Student: The claim for a non-local spin valve with clean contacts is ΔR = [2p²/(1 − p²)²] (R_F²/R_N)/sinh(d/L_N). That diverges as d → 0. How can a finite device do that?

Lecturer: It is the limit of a finite expression, which we will derive twice. A non-magnetic wire of cross-section A, resistivity ρ_N and spin diffusion length L_N runs along x. Two identical ferromagnetic columns, with cross-section A_J, resistivity ρ_F and spin diffusion length L_F, touch it at x = 0 (injector, contact 1) and x = d (detector, contact 2). All four outer arms are much longer than their spin diffusion lengths. Define

R_N = ρ_N L_N/A,  R_F = ρ_F L_F/A_J.

A current I enters through magnet 1 and leaves by the wire's left end. V is the potential of the far end of magnet 2 minus that of the wire's right end. ΔR is V/I for parallel magnetisations minus V/I for antiparallel ones.

Student: No net charge flows between the contacts. What carries the signal?

Lecturer: Two spin channels, with electric currents I↑ and I↓, where ↑ is the majority spin of magnet 1. The charge current is J = I↑ + I↓ and the spin current is S = I↑ − I↓. In a segment with cross-section a, resistivity ρ and spin diffusion length L, the channel conductivities are (1 ± γ)/(2ρ), with the upper sign for ↑. The polarisation γ is zero in the wire, p₁ = p in magnet 1, and p₂ = +p (parallel) or −p (antiparallel) in magnet 2, with 0 < p < 1. The segment's spin resistance is

Z = ρL/[a(1 − γ²)],

which equals R_N in the wire and Z_F = R_F/(1 − p²) in the magnets. Spin flips link the channels by a conductance 1/(4ZL) per unit length; this defines L. A clean, or transparent, contact has no resistance and flips no spins. Call sₙ the spin current entering the wire at contact n, and abbreviate

q = exp(−d/L_N),  r = 2Z_F/R_N,  D = (1 + r)² − q².

First route: matching the potentials

Lecturer: Let u↑ and u↓ be the electrochemical potentials divided by the electron's charge. Put u = (u↑ + u↓)/2 and m = (u↑ − u↓)/2, the spin voltage. With a prime for the derivative along the segment, Ohm's law in each channel gives

J = −(a/ρ)(u′ + γm′),  S = −(a/ρ)(γu′ + m′).

Eliminating u′,

S = γJ − (L/Z)m′.  (1)

The voltage 2m between the channels transfers a current m/(2ZL) per unit length from ↑ to ↓, so S′ = −m/(ZL). Since J is constant within a segment, m″ = m/L². The solution in the wire that decays at both ends is

m(x) = (R_N/2)[s₁ exp(−|x|/L_N) + s₂ exp(−|x − d|/L_N)].

Student: Where does the half come from?

Lecturer: By (1), a peak of height m drives a spin current m/R_N to each side. S therefore jumps by 2m/R_N, and the jump must equal sₙ. At the contacts,

m₁ = (R_N/2)(s₁ + qs₂),  m₂ = (R_N/2)(qs₁ + s₂).  (2)

Student: And s₁ is just pI, the spin current the magnet carries.

Lecturer: That is its value deep inside the magnet. Measure y from the contact into magnet n, which feeds a current Iₙ into the wire, so J = −Iₙ and S(0) = −sₙ. Both potentials are continuous at a transparent contact, so m = mₙ exp(−y/L_F). Equation (1) at y = 0 gives

sₙ = pₙIₙ − mₙ/Z_F.  (3)

The second term is spin current absorbed by the magnet.

Student: But the voltmeter draws no current. Surely s₂ = 0.

Lecturer: I₂ = 0 makes the two channel currents opposite, and their difference survives: s₂ = −m₂/Z_F. Insert (2) into (3), with I₁ = I:

(1 + r)s₁ + qs₂ = rpI,
qs₁ + (1 + r)s₂ = 0.

The solution is

s₁ = r(1 + r)pI/D,  s₂ = −rqpI/D.  (4)

The detector thus absorbs the fraction q/(1 + r) of the spin current that enters the wire, and m₂ = Z_F rqpI/D.

Student: A voltmeter reads u, not m.

Lecturer: In magnet 2, J = 0 means u′ = −p₂m′. As m falls from m₂ to zero, u changes by p₂m₂. In the wire to the right of the injector, J = 0 and γ = 0, so u is constant. Hence V = p₂m₂. Reversing p₂ reverses V, so ΔR = 2pm₂/I, or

ΔR = 4p²Z_F² q/(R_N D).  (5)

Second route: least dissipation

Student: That rested on signs at the two contacts and at a voltmeter. Can you get (5) without matching any potentials?

Lecturer: Use Thomson's principle: in a network of positive resistances with given terminal currents, the actual currents dissipate the least power among all distributions that obey Kirchhoff's current law. Feed I₁ through magnet 1 and out of the left end, and I₂ through magnet 2 and out of the right end. A resistor network is reciprocal, R₁₂ = R₂₁, so its power is

W = R₁₁I₁² + 2R₂₁I₁I₂ + R₂₂I₂².

R₂₁ is the voltage at the second pair of terminals per unit I₁ when I₂ = 0, which is our V/I. We need the cross term of the least power.

Per unit length, the two channels dissipate

(ρ/a)[(J + S)²/(2(1 + γ)) + (J − S)²/(2(1 − γ))] = ρJ²/a + (Z/L)(S − γJ)².

The spin-flip current −S′/2 passes through the conductance 1/(4ZL) and adds ZL S′². The total per unit length is

w = ρJ²/a + (Z/L)[(S − γJ)² + L²S′²].  (6)

Student: Why should the signal not hide in that first term?

Lecturer: Magnet 1 and the left arm carry I₁, magnet 2 and the right arm carry I₂, and the middle has J = 0. That term contains no product I₁I₂ and no S, so we set it aside.

Now fix s₁ and s₂ and minimise each conductor separately. In magnet n put f = S − pₙJ along y. It starts at f(0) = pₙIₙ − sₙ and vanishes deep inside. Because 2ff′ = (f²)′,

∫(f² + L_F²f′²) dy = ∫(f + L_F f′)² dy + L_F f(0)².

The last integral is non-negative and can be made zero, so the magnet's least contribution is Z_F(pₙIₙ − sₙ)².

Student: For the wire you will need the diffusion equation after all.

Lecturer: Fourier modes replace it. The contacts supply h(x) = s₁δ(x) + s₂δ(x − d), so the spin current lost to flips per unit length is h − S′. With S_k = ∫S exp(−ikx) dx, and h_k likewise, Parseval's theorem turns (6) into

W_N = (R_N/L_N) ∫[|S_k|² + L_N²|h_k − ikS_k|²] dk/(2π),

taken over all real k. With B = 1 + k²L_N², the bracket equals

B|S_k + ikL_N²h_k/B|² + L_N²|h_k|²/B.

Choose each S_k to cancel the first square. Then use |h_k|² = s₁² + s₂² + 2s₁s₂ cos kd and the integral ∫(L_N/B) cos kd dk/(2π) = q/2, which follows from the pole at k = i/L_N. The least value is

W_N = (R_N/2)(s₁² + s₂² + 2qs₁s₂).

Student: You still have s₁ and s₂ to find, and they are coupled.

Lecturer: Sums and differences separate them. Put

s₊ = (s₁ + s₂)/√2,  c₊ = (p₁I₁ + p₂I₂)/√2,  R₊ = R_N(1 + q)/2,

and define s₋, c₋ and R₋ with minus signs. The wire and the two magnets together contribute

W_s = Z_F(c₊ − s₊)² + R₊s₊² + Z_F(c₋ − s₋)² + R₋s₋².

The first two terms are least at s₊ = Z_F c₊/(Z_F + R₊), where they sum to c₊²Z_F R₊/(Z_F + R₊), and likewise for the other two. Now c₊² contains +p₁p₂I₁I₂ and c₋² contains −p₁p₂I₁I₂. Therefore

2R₂₁ = p₁p₂Z_F[R₊/(Z_F + R₊) − R₋/(Z_F + R₋)]
= p₁p₂Z_F²(R₊ − R₋)/[(Z_F + R₊)(Z_F + R₋)].

Here R₊ − R₋ = qR_N, and the denominator is R_N²D/4. So R₂₁ = 2p₁p₂Z_F² q/(R_N D). The difference between p₁p₂ = p² and p₁p₂ = −p² is (5) again.

The limit of strong absorption

Student: Neither route gave a sinh.

Lecturer: Write D = (1 − q²) + r(2 + r) and use 2q/(1 − q²) = 1/sinh(d/L_N). Then (5) becomes

ΔR = ΔR₀/(1 + ε),  ε = r(2 + r)/(1 − q²),

ΔR₀ = [2p²/(1 − p²)²] (R_F²/R_N)/sinh(d/L_N).  (7)

Your formula is ΔR₀, and it holds when ε ≪ 1. That requires r ≪ 1, meaning 2R_F ≪ (1 − p²)R_N.

Student: But however small r is, ε diverges as d → 0.

Lecturer: Yes, and that cancels your divergence. At d = 0, equation (5) gives the finite value 2p²Z_F/(2 + r). For r ≪ 1 and d ≪ L_N we have D ≈ 2r + 2d/L_N, so

ΔR ≈ p²Z_F/[1 + d/(rL_N)].

The 1/d law therefore occupies the window rL_N ≪ d ≪ L_N, where

ΔR ≈ 2p²Z_F²A/(ρ_N d).

Student: L_N has dropped out. Why does the signal still fall with distance?

Lecturer: In that window (3) and (4) give m₁ ≈ Z_F pI and −s₂ ≈ m₁/(ρ_N d/A). The injector fixes the spin voltage, the detector acts as a sink, and the spin current between them is limited by the ordinary resistance of the connecting segment.

Student: How large is ε with numbers in it?

Lecturer: Take a model of a Ni80Fe20/Ag device at 300 K. All its parameters are assumed, so the results belong to the model. For the magnets, p = 0.4, ρ_F = 2 × 10⁻⁷ Ω m, L_F = 5 nm and A_J = 4000 nm². For the wire, ρ_N = 2 × 10⁻⁸ Ω m, L_N = 500 nm and A = 2000 nm². Then R_F = 0.250 Ω, R_N = 5 Ω, r = 0.119 and rL_N = 59.5 nm. Equations (5) and (7) give:

d = 100 nm: ΔR = 16.0 mΩ, ΔR₀ = 28.2 mΩ, ε = 0.765
d = 500 nm: ΔR = 3.73 mΩ, ΔR₀ = 4.82 mΩ, ε = 0.292
d = 1500 nm: ΔR = 0.452 mΩ, ΔR₀ = 0.566 mΩ, ε = 0.253

Although R_F/R_N is 0.050, ε stays above r(2 + r) = 0.252 at every spacing.

The cancellation of the divergence shows when we plot (5), ΔR₀ and the 1/d law against d for this model, with p = 0.4, r = 0.119 and L_N = 500 nm. Below d ≈ rL_N the two approximations keep rising, while ΔR levels off towards 2p²Z_F/(2 + r) = 44.9 mΩ; beyond L_N, ΔR and ΔR₀ fall exponentially together, a nearly constant factor apart. The window between rL_N and L_N spans less than a decade here, so ΔR never settles onto the 1/d law.

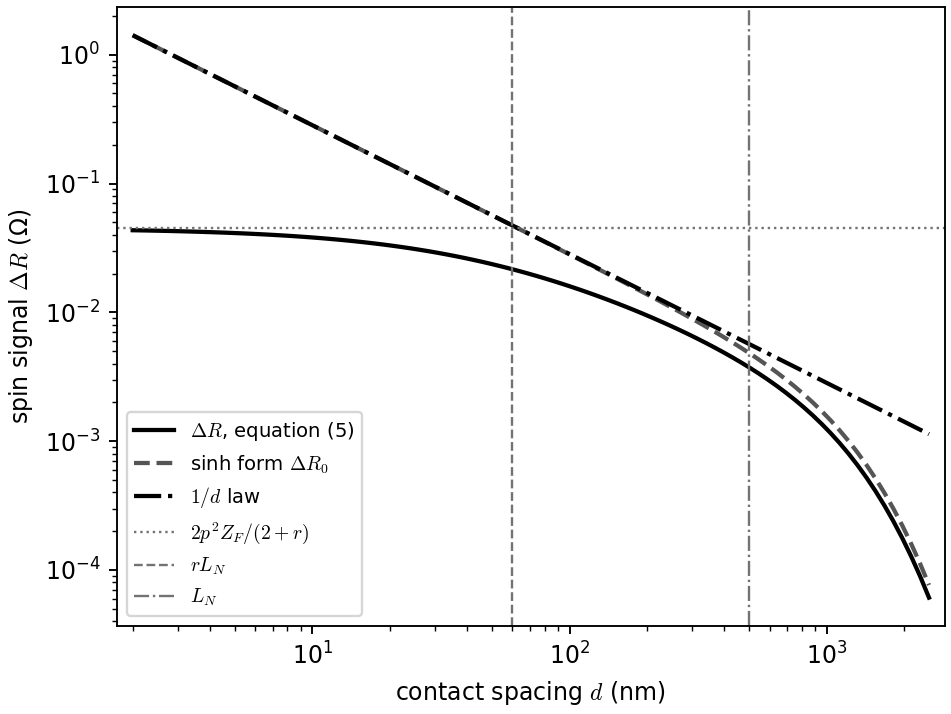

What each route assumes

Student: If both routes use the same model, what does their agreement show?

Lecturer: It checks the solution; the shared premises remain premises. They are steady, linear, diffusive transport in two channels at uniform temperature, fixed collinear magnetisations, one-dimensional flow in each segment, long outer arms, and identical transparent contacts. Each contact is a single point of the wire, with potentials uniform across it.

The first route imposes continuity of both channel potentials and conservation of both channel currents at each contact, and it follows u into the detector. It uses neither a minimum principle nor reciprocity.

The second route imposes current conservation and assigns no dissipation to the interfaces. It needs positive resistances for Thomson's principle, hence p < 1, and reciprocity to identify half the cross coefficient with V/I.

Student: Then the second route never imposed continuity of the spin voltage.

Lecturer: It produces it. The condition ∂W_s/∂s₁ = 0 reads

Z_F(p₁I₁ − s₁) = (R_N/2)(s₁ + qs₂).

The left side is m₁ in the magnet according to (3), and the right side is m₁ in the wire according to (2). Both routes give (5) for any ratio R_F/R_N. The sinh form adds the premise ε ≪ 1, and the 1/d law adds d ≪ L_N to that.